# Symmetry orbitals and secular blocks of AH₂, AH₃ and AH₄

## Premises and result

**Geometry.** Atom A sits at the origin with real orthonormal valence functions $s,p_x,p_y,p_z$. The $n=2,3,4$ hydrogen atoms carry normalised 1s functions $h_i$ and lie at one distance from A along unit vectors $\mathbf u_i$. All bond angles are equal, so $\mathbf u_i\cdot\mathbf u_j=c$ for $i\ne j$, and the hydrogens are mutually equidistant. Define $g=1+(n-1)c$.

For $n=2,3$ take $\mathbf u_i=(\sin\gamma\cos\phi_i,\ \sin\gamma\sin\phi_i,\ \cos\gamma)$ with $0<\gamma\le\pi/2$. The azimuths are $\pi/2,-\pi/2$ for AH₂, which thus lies in the $yz$ plane, and $0,2\pi/3,4\pi/3$ for AH₃. The scalar products give

$$n\cos^2\gamma=g,\qquad n\sin^2\gamma=(n-1)(1-c).\tag{1}$$

For AH₄ the vectors $\sqrt3\,\mathbf u_i$ are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, so $c=-1/3$ and $g=0$.

**Matrix elements.** The basis is linearly independent, and the one-electron Hamiltonian $\hat H$ is real and symmetric. On A it is diagonal, with energies $\varepsilon_s$ and $\varepsilon_p$. On the ligands its diagonal elements are $\alpha$ and its off-diagonal elements $\beta$, with $\langle h_i|h_j\rangle=S$ for $i\ne j$. The A–H elements have the two-centre form

$$\langle s|\hat H|h_i\rangle=V_{ss},\qquad \langle p_\mu|\hat H|h_i\rangle=u_{i\mu}V_{sp},$$

with corresponding overlaps $S_{ss}$ and $u_{i\mu}S_{sp}$. Thus $V_{sp}$ refers to a p function whose positive lobe points at the hydrogen. The secular matrix $M=\mathbf H-E\,\mathbf S$ is written with

$$d_s=\varepsilon_s-E,\quad d_p=\varepsilon_p-E,\quad v=V_{ss}-ES_{ss},\quad w=V_{sp}-ES_{sp},$$

$$d_+=\alpha+(n-1)\beta-E[1+(n-1)S],\qquad d_-=\alpha-\beta-E(1-S).$$

**The orbitals to be derived.**

| Molecule | Species | Ligand combination | Normalising factor | Partner on A |
|---|---|---|---|---|
| AH₂, $C_{2v}$ | $a_1$ | $h_1+h_2$ | $[2(1+S)]^{-1/2}$ | $s,p_z$ |
| | $b_2$ | $h_1-h_2$ | $[2(1-S)]^{-1/2}$ | $p_y$ |
| AH₃, $C_{3v}$ | $a_1$ | $h_1+h_2+h_3$ | $[3(1+2S)]^{-1/2}$ | $s,p_z$ |
| | $e$ | $2h_1-h_2-h_3$ | $[6(1-S)]^{-1/2}$ | $p_x$ |
| | $e$ | $h_2-h_3$ | $[2(1-S)]^{-1/2}$ | $p_y$ |
| AH₄, $T_d$ | $a_1$ | $h_1+h_2+h_3+h_4$ | $[4(1+3S)]^{-1/2}$ | $s$ |
| | $t_2$ | $h_1+h_2-h_3-h_4$ | $[4(1-S)]^{-1/2}$ | $p_x$ |
| | $t_2$ | $h_1-h_2+h_3-h_4$ | $[4(1-S)]^{-1/2}$ | $p_y$ |
| | $t_2$ | $h_1-h_2-h_3+h_4$ | $[4(1-S)]^{-1/2}$ | $p_z$ |

**The blocks to be derived.** Scale each combination $\sum_iq_ih_i$ to $\sum_iq_i^2=1$, which is the scaling before overlap normalisation, and list it after its partners. For $n=2,3$,

$$M_+=\begin{pmatrix}d_s&0&\sqrt n\,v\\0&d_p&\sqrt g\,w\\\sqrt n\,v&\sqrt g\,w&d_+\end{pmatrix},\qquad M_-=\begin{pmatrix}d_p&\sqrt{1-c}\,w\\\sqrt{1-c}\,w&d_-\end{pmatrix}.\tag{2}$$

The $a_1$ block $M_+$ occurs once and $M_-$ occurs $n-1$ times. AH₂ has an additional $1\times1$ block $d_p$, belonging to $p_x$ ($b_1$). For AH₄,

$$M_{a_1}=\begin{pmatrix}d_s&2v\\2v&d_+\end{pmatrix},\qquad M_{t_2}=\begin{pmatrix}d_p&\frac{2}{\sqrt3}w\\\frac{2}{\sqrt3}w&d_-\end{pmatrix},\tag{3}$$

the second occurring three times. The orbital energies are the zeros of the block determinants.

## First route: characters and projectors

**The character counts unmoved atoms.** A symmetry operation permutes the spherical functions $h_i$ without changing signs. Its trace $\chi$ is therefore the number of hydrogens left in place.

| Group | Classes | $\chi$ | $\chi-\chi_{a_1}$ |
|---|---|---|---|
| $C_{2v}$ | $E,\ C_2,\ \sigma_{xz},\ \sigma_{yz}$ | $2,0,0,2$ | $1,-1,-1,1$ |
| $C_{3v}$ | $E,\ 2C_3,\ 3\sigma_v$ | $3,0,1$ | $2,-1,0$ |
| $T_d$ | $E,\ 8C_3,\ 3C_2,\ 6S_4,\ 6\sigma_d$ | $4,1,0,0,2$ | $3,0,-1,-1,1$ |

Here $E$ labels the identity, and $\chi_{a_1}=1$ for every operation. The last column holds the irreducible characters of $y$, of $(x,y)$ and of $(x,y,z)$, namely $b_2$, $e$ and $t_2$. The ligand functions thus span $a_1+b_2$, $a_1+e$ and $a_1+t_2$.

**How to obtain partners aligned with the p functions.** For a species of dimension $l$ in a group $G$, with real orthogonal matrices $D(R)$, use

$$\hat P_{\mu\nu}=\frac{l}{|G|}\sum_R D_{\mu\nu}(R)\,\hat R .$$

Each hydrogen is reached from $h_1$ by $|G|/n$ operations. For $a_1$ this gives $\hat Ph_1=\frac1n\sum_ih_i$. For the other species take $D$ to be the Cartesian matrices acting on the coordinates just listed. If $R$ sends atom 1 to atom $i$, then $\sum_\nu D_{\mu\nu}u_{1\nu}=u_{i\mu}$, and so

$$\sum_\nu u_{1\nu}\hat P_{\mu\nu}h_1=\frac ln\sum_i u_{i\mu}h_i .$$

The partner of $p_\mu$ has coefficients proportional to the $\mu$ components of the bond directions. Inserting these components gives the tabulated combinations.

**Where the overlap enters.** Since $\sum_{i\ne j}q_iq_j=(\sum_iq_i)^2-\sum_iq_i^2$, the squared norm of a combination is

$$(1-S)\sum_iq_i^2+S\Big(\sum_iq_i\Big)^2 .$$

For all $q_i=1$ it equals $n[1+(n-1)S]$. The other combinations have zero coefficient sum, so it equals $(1-S)\sum_iq_i^2$, which is $4(1-S)$ for $t_2$. The same identity gives the diagonal secular element at $\sum_iq_i^2=1$ as

$$\alpha-E+(\beta-ES)\Big[\Big(\sum_iq_i\Big)^2-1\Big].$$

This is $d_+$ for $a_1$ and $d_-$ for the other species.

**Why the matrix splits.** Both $\hat H$ and the unit operator commute with the group. By the great orthogonality theorem, their elements vanish between different species and between different rows of one species, and they are equal for all rows. Energy and overlap matrices therefore split together.

**The couplings are coherent sums.** The function $s$ couples to $a_1$ through $nv/\sqrt n=\sqrt n\,v$. The function $p_\mu$ couples through $w\sum_iq_iu_{i\mu}$, where the sum is

- $\sqrt n\cos\gamma=\sqrt g$ for $a_1$ in AH₂ and AH₃,
- $\sqrt2\sin\gamma=\sqrt{1-c}$ for $b_2$,
- $\sqrt{3/2}\,\sin\gamma=\sqrt{1-c}$ for either $e$ row,
- $4\cdot\frac12\cdot\frac1{\sqrt3}=\frac2{\sqrt3}$ for each $t_2$ row.

The first three use (1). No ligand combination of AH₂ has species $b_1$, so $p_x$ stays uncoupled. This establishes (2) and (3).

## Second route: elimination of the central atom

**The angles enter through one matrix.** Let $U$ be the $3\times n$ matrix with columns $\mathbf u_i$, let $\mathbf 1$ be a column of $n$ ones, $J=\mathbf 1\mathbf 1^{T}$, and $I$ the unit matrix. Equal bond angles mean

$$U^TU=(1-c)I+cJ.\tag{4}$$

For an orbital $C_ss+\mathbf C_p\cdot\mathbf p+\sum_iq_ih_i$ the secular equations read

$$d_sC_s+v\,\mathbf 1^Tq=0,\qquad d_p\mathbf C_p+w\,Uq=0,$$

$$v\,C_s\mathbf 1+w\,U^T\mathbf C_p+[d_-I+(\beta-ES)J]\,q=0 .$$

For $d_sd_p\ne0$, solve the first two and substitute into the third. With (4),

$$(\kappa I+\eta J)\,q=0,\qquad \kappa=d_--\frac{(1-c)w^2}{d_p},\qquad \eta=\beta-ES-\frac{v^2}{d_s}-\frac{c\,w^2}{d_p}.$$

**Why the ligand patterns do not depend on the energy.** The matrix $J$ has eigenvalue $n$ on $\mathbf 1$ and eigenvalue 0 on the $(n-1)$-dimensional space of vectors with zero sum. These spaces diagonalise $\kappa I+\eta J$ whatever $E$ is. The eigenvalues are $\kappa$, occurring $n-1$ times, and

$$\kappa+n\eta=d_+-\frac{nv^2}{d_s}-\frac{gw^2}{d_p}.$$

The ligand overlap matrix $(1-S)I+SJ$ has the same eigenspaces, with eigenvalues $1+(n-1)S$ on $\mathbf 1$ and $1-S$ on zero-sum vectors. Multiplying these by $q^Tq$ gives the squared norms, and hence the tabulated factors.

**The determinant factorises.** The Schur determinant formula gives $\det M=d_sd_p^3\,\kappa^{n-1}(\kappa+n\eta)$, or

$$\det M=\big[(d_sd_+-nv^2)d_p-gw^2d_s\big]\,\big[d_pd_--(1-c)w^2\big]^{n-1}d_p^{\,3-n}.\tag{5}$$

The brackets are $\det M_+$ and $\det M_-$. For $n=4$, $g=0$ leaves a factor $d_p$ in the first bracket, which cancels $d_p^{-1}$:

$$\det M=\big(d_sd_+-4v^2\big)\big(d_pd_--\tfrac43w^2\big)^3.\tag{6}$$

Both sides are polynomials in $E$, so the identities extend to $d_sd_p=0$.

**The blocks follow from lengths.** The unit vector $q=\mathbf 1/\sqrt n$ couples to $s$ through $\sqrt n\,v$, and (4) gives $|Uq|=\sqrt g$. Its p coupling is thus $\sqrt g\,w$, which vanishes in the tetrahedron.

A zero-sum unit vector does not couple to $s$, and (4) gives $|Uq|=\sqrt{1-c}$. It couples with strength $\sqrt{1-c}\,w$ to the p function along $\mathbf e=Uq/\sqrt{1-c}$. By (4), orthogonal zero-sum vectors have orthogonal images, all orthogonal to $U\mathbf 1$. The blocks therefore separate as in (2) and (3).

**The labels come last.** Applying $U^T$ to $\mathbf e$ gives $q_i=\mathbf u_i\cdot\mathbf e/\sqrt{1-c}$. The available directions $\mathbf e$ are spanned by the differences $\mathbf u_i-\mathbf u_j$: the $y$ axis for AH₂, the $xy$ plane for AH₃ and all space for AH₄. Cartesian choices of $\mathbf e$ reproduce the table.

A rotation or reflection $R$ that permutes the ligands by a matrix $\Pi$ obeys $RU=U\Pi$. The zero-sum vectors thus transform like these directions, as $b_2$, $e$ and $t_2$, while $\mathbf 1$ is invariant.

## What each route assumes

**Both routes** use fixed nuclei, a one-electron Hamiltonian and the stated valence basis. Neither sets an overlap to zero. Linear independence makes the ligand overlap eigenvalues positive, so $-1/(n-1)<S<1$ and the normalising factors are real.

**The first route** needs a Hamiltonian that commutes with the point group and a basis closed under it. That fixes the combinations and the block sizes. The two-centre form and the diagonal central block enter afterwards, in the values of the elements. For bent AH₂ and pyramidal AH₃ ($\gamma<\pi/2$) they are additional premises, since symmetry permits an $s$–$p_z$ element, unequal p energies and independent p couplings in $M_+$ and $M_-$.

For AH₄ they follow from symmetry. The functions $s$ and $p$ belong to different irreducible species, which fixes the central block. The vector $\langle\mathbf p|\hat H|h_i\rangle$ is invariant under the threefold rotation about bond $i$, so it lies along $\mathbf u_i$.

**The second route** needs no characters, but it uses the form of the matrix elements from its first step. It also needs all ligand pairs to be alike, so that the reduced matrix is a combination of $I$ and $J$. Equivalence of the atoms alone does not ensure this. In square-planar AH₄ the products $\mathbf u_i\cdot\mathbf u_j$ are 0 and $-1$, so (4) does not hold, and the zero-sum pattern $(1,-1,1,-1)$ around the square has $Uq=0$.

## Two valence bands of a model silane

**Parameters.** For a model of SiH₄ assume $\varepsilon_s$ = −15 eV, $\varepsilon_p$ = −8 eV, $\alpha$ = −12 eV, $\beta$ = −2 eV, $V_{ss}$ = −9 eV and $V_{sp}$ = −8 eV. The assumed overlaps are $S$ = 0.1, $S_{ss}$ = 0.4 and $S_{sp}$ = 0.5. The results below are those of this model.

The middle $a_1$ root of AH₂ rises as the molecule opens and meets the uncoupled $b_1$ level at $\varepsilon_p$ = −8 eV in the linear geometry, where the coupling $\sqrt g\,w$ vanishes. The curves apply the blocks (2) with $n=2$ to the silane parameters, all held fixed (including $\beta$ and $S$) while the bond angle varies; the lowest $a_1$ root and the two highest roots are left out. The lower $b_2$ root moves the other way, falling slightly as the factor $\sqrt{1-c}$ in its coupling grows.

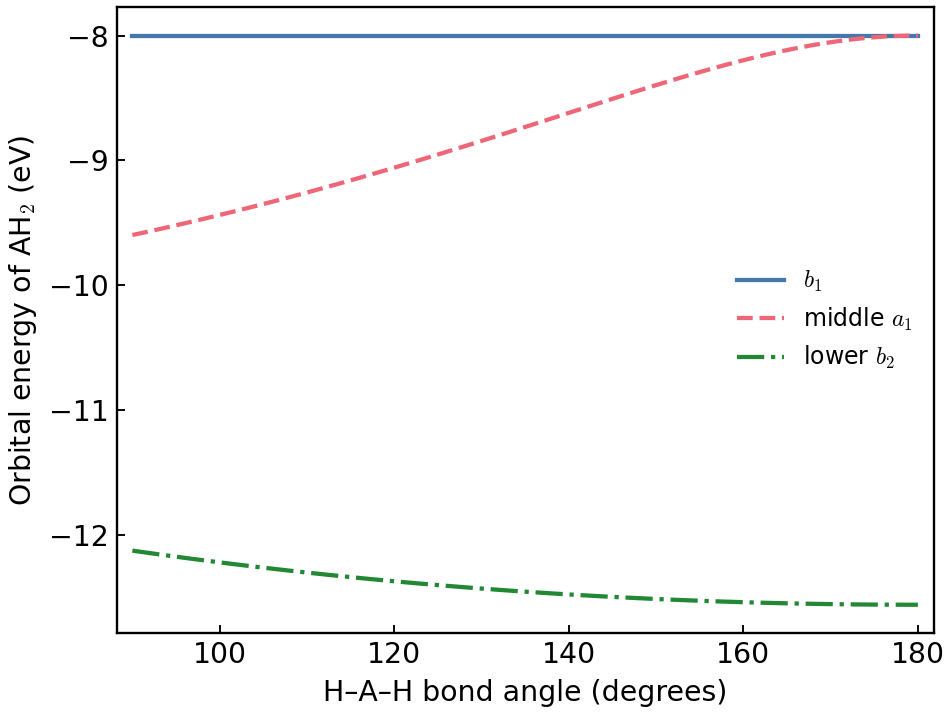

**Normalisation changes the elements and leaves the roots.** Dividing the ligand row and column of a block by the norm of its combination multiplies the determinant by a constant. The ligand energies become $(\alpha+3\beta)/(1+3S)$ and $(\alpha-\beta)/(1-S)$. The couplings $2V_{ss}$ and $2V_{sp}/\sqrt3$ become $2V_{ss}/\sqrt{1+3S}$ and $2V_{sp}/\sqrt{3(1-S)}$, and the A–H overlaps scale likewise. The roots are those of (6).

| Block | Ligand energy (eV) | Normalised coupling (eV) | Lower root (eV) | Upper root (eV) |
|---|---|---|---|---|
| $a_1$ | -13.85 | -15.79 | -17.78 | 4.60 |
| $t_2$ | -11.11 | -9.74 | -12.29 | 0.77 |

**Ionisation.** Eight valence electrons fill the two lower roots, $E_a$ with two and $E_t$ with six. Counting the silicon core as $1a_1,2a_1,1t_2$, these levels are $3a_1$ and $2t_2$; with the 1s core of CH₄ the same blocks give $2a_1$ and $1t_2$. Take $\hat H$ as the closed-shell Fock operator and freeze the orbitals. Koopmans' theorem then places the model's two valence photoelectron bands at vertical ionisation energies of 12.29 eV ($t_2$) and 17.78 eV ($a_1$).

**Four equivalent bonds are consistent with two bands.** From the normalised occupied orbitals $\psi_a,\psi_x,\psi_y,\psi_z$ form

$$\ell_i=\tfrac12\psi_a+\tfrac{\sqrt3}{2}\sum_\mu u_{i\mu}\psi_\mu .$$

These four functions are permuted by the group and are orthonormal, since $\frac14+\frac34\mathbf u_i\cdot\mathbf u_j=\delta_{ij}$. Their Hamiltonian matrix is $E_tI+\frac14(E_a-E_t)J$. The band separation, 5.49 eV, is thus four times the magnitude of the element between two bond orbitals, which is -1.37 eV.